# Gel point and sol fraction of hydrogen silsesquioxane cages

A baked film of cages, each with eight SiH sites, gels when one seventh of the sites have joined. This page derives that threshold, the limits on either side of it, and the bake times they imply.

## Premises and dimensionless groups

- All sites are equally reactive and join randomly in pairs. The conversion $p$ is the fraction of sites joined.
- Branches are independent and loopless, and the film is unlimited in extent.
- The site concentration $c$ is uniform, starts at $c_0$, and obeys $dc/dt=-kc^2$ at constant temperature, with $k=A\,e^{-E/k_BT}$.

Since $k$ has the dimension volume/time, $k$, $c_0$ and $t$ form one dimensionless group, $\tau=kc_0t$. Temperature adds a second, $x=E/k_BT$, which acts through $k$. With $c=c_0(1-p)$ the rate law becomes $dp/d\tau=(1-p)^2$, so

$$p=\frac{\tau}{1+\tau},\qquad \tau=\frac{p}{1-p}.$$

## Below the gel point

A randomly chosen cage has on average $8p$ neighbours. Each neighbour has seven further sites and so adds $7p$ cages in the next generation. The mean size of the chosen cage's cluster is

$$N_w=1+8p\sum_{j\ge0}(7p)^j=1+\frac{8p}{1-7p}=\frac{1+p}{1-7p}.$$

It diverges at $p_c=1/7$, which is $\tau_c=1/6$. The gel time is therefore $t_g=1/(6kc_0)$.

- **Small $p$:** $N_w=1+8p+56p^2+\dots$
- **Near gelation,** with $\eta=1-7p$: $N_w=\dfrac{8}{7\eta}-\dfrac17$.
- **Crossover:** the attached cages equal the chosen one in number when $8p=1-7p$. This gives $p=1/15$, or $t=\tfrac37t_g$.

## Above the gel point

Let $v$ be the probability that the branch starting at a site is finite. Either the site is unjoined, or all seven further sites of its partner lead to finite branches:

$$v=1-p+pv^7.$$

The probability that a branch ends within $n$ generations rises with $n$ to the smallest non-negative root. Dividing out $v=1$ leaves

$$p\,(1+v+v^2+\dots+v^6)=1.$$

The left side increases with $v$, from $p$ to $7p$. For $1/7<p<1$ there is thus one root in $0<v<1$; for $p\le1/7$ there is none, and $v=1$.

A cage belongs to the sol if all eight of its branches are finite. With $u=v^7$, the sol fraction, counted in cages, is

$$s=v^8=(1-p+pu)^8,\qquad u=(1-p+pu)^7,\quad 0\le u<1.$$

**Just past gelation.** Put $y=1-v$ and $\varepsilon=7p-1$. Then

$$7p=\frac{7y}{1-(1-y)^7}=1+3y+4y^2+\dots,\qquad y=\frac{\varepsilon}{3}-\frac{4\varepsilon^2}{27}+\dots$$

Inserting this in $1-s=8y-28y^2+\dots$ gives

$$1-s=\frac83\varepsilon-\frac{116}{27}\varepsilon^2+\dots$$

In time, $\varepsilon=6z/(7+z)$ with $z=t/t_g-1$, so the gel fraction starts as $\tfrac{16}{7}z$.

**Near full conversion.** Iterating $v=(1-p)+pv^7$ once gives

$$s=(1-p)^8+8p(1-p)^{14}+\dots$$

The first term counts isolated cages. The second counts cages in pairs: eight choices of joined site, and fourteen unjoined sites.

**Crossover.** The leading forms $1-\tfrac83(7p-1)$ and $(1-p)^8$ meet at $p_\times=$ 0.186, or $t_\times/t_g=$ 1.37.

The excess conversion $\varepsilon=7p-1$ is varied on logarithmic axes, and the gel fraction $1-s$ from the root is plotted with its two leading forms, $\tfrac83\varepsilon$ and $1-(1-p)^8$. The full result follows the first form just past gelation and bends over to the second. At the crossover, $\varepsilon=$ 0.303, both forms give a gel fraction of 0.807, while the full result is only 0.529.

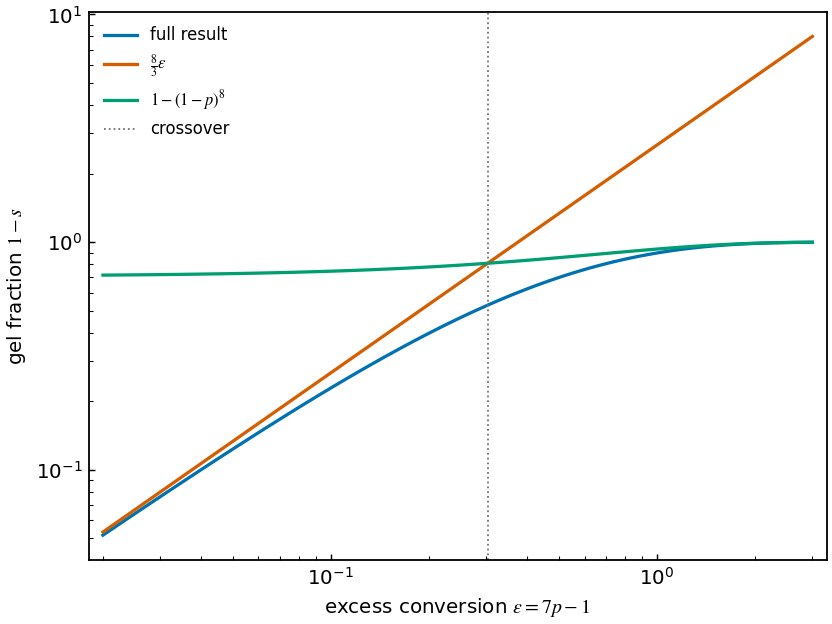

## Short and long bakes

For $\tau\ll1$, $p=\tau-\tau^2+\dots$ For $\tau\gg1$, $1-p=1/\tau-1/\tau^2+\dots$, hence

$$s=\tau^{-8}\left(1-\frac8\tau+\dots\right).$$

The leading forms $\tau$ and $1-1/\tau$ belong to opposite sides of $\tau=1$, where $p=1/2$ and $t=6t_g$. Because $k$ and $c_0$ enter through $\tau$, doubling either one halves the time needed to reach a given conversion.

## Temperature

The gel time is $t_g=e^x/(6Ac_0)$.

- **Small $x$:** $t_g=(1+x+\dots)/(6Ac_0)$.
- **Large $x$:** the exponential must be kept. A temperature step $\Delta$ changes the gel time by

$$\ln\frac{t_g(T+\Delta)}{t_g(T)}=-\frac{E\Delta}{k_BT(T+\Delta)}=-\frac{\Delta}{T_*}\left(1-\frac{\Delta}{T}+\dots\right),\qquad T_*=\frac{k_BT^2}{E}.$$

The crossover is at $x=1$, or $T=E/k_B$.

## Numbers for a model bake

The bake is at 620 K. The assumed parameters are a cage density of 2 × 10²¹ cm⁻³ (eight times this is $c_0$), $A=$ 10⁻¹² cm³/s and $E=$ 1.5 eV. The results belong to this model film.

They give $x=$ 28.1, on the large-$x$ side, and $t_g=$ 16.2 s. The sol crossover falls at 22.3 s and $p=1/2$ at 97.5 s. The temperature scale is $T_*=$ 22.1 K; a bake 10 K hotter gels in 10.4 s.

After 10 s the film is still all sol, with $p=$ 0.0930 and $N_w=$ 3.13. Later bakes give:

| Time (s) | $p$ | $s$ from the root | $s$ from two-term form | Form used |
|---|---|---|---|---|
| 20 | 0.170 | 0.614 | 0.647 | just past gelation |
| 60 | 0.381 | 0.0264 | 0.0252 | near full conversion |
| 300 | 0.755 | 1.31 × 10⁻⁵ | 1.31 × 10⁻⁵ | near full conversion |

Here "two-term" means the leading term and its first correction, applied to $1-s$ in the first row and to $s$ in the others.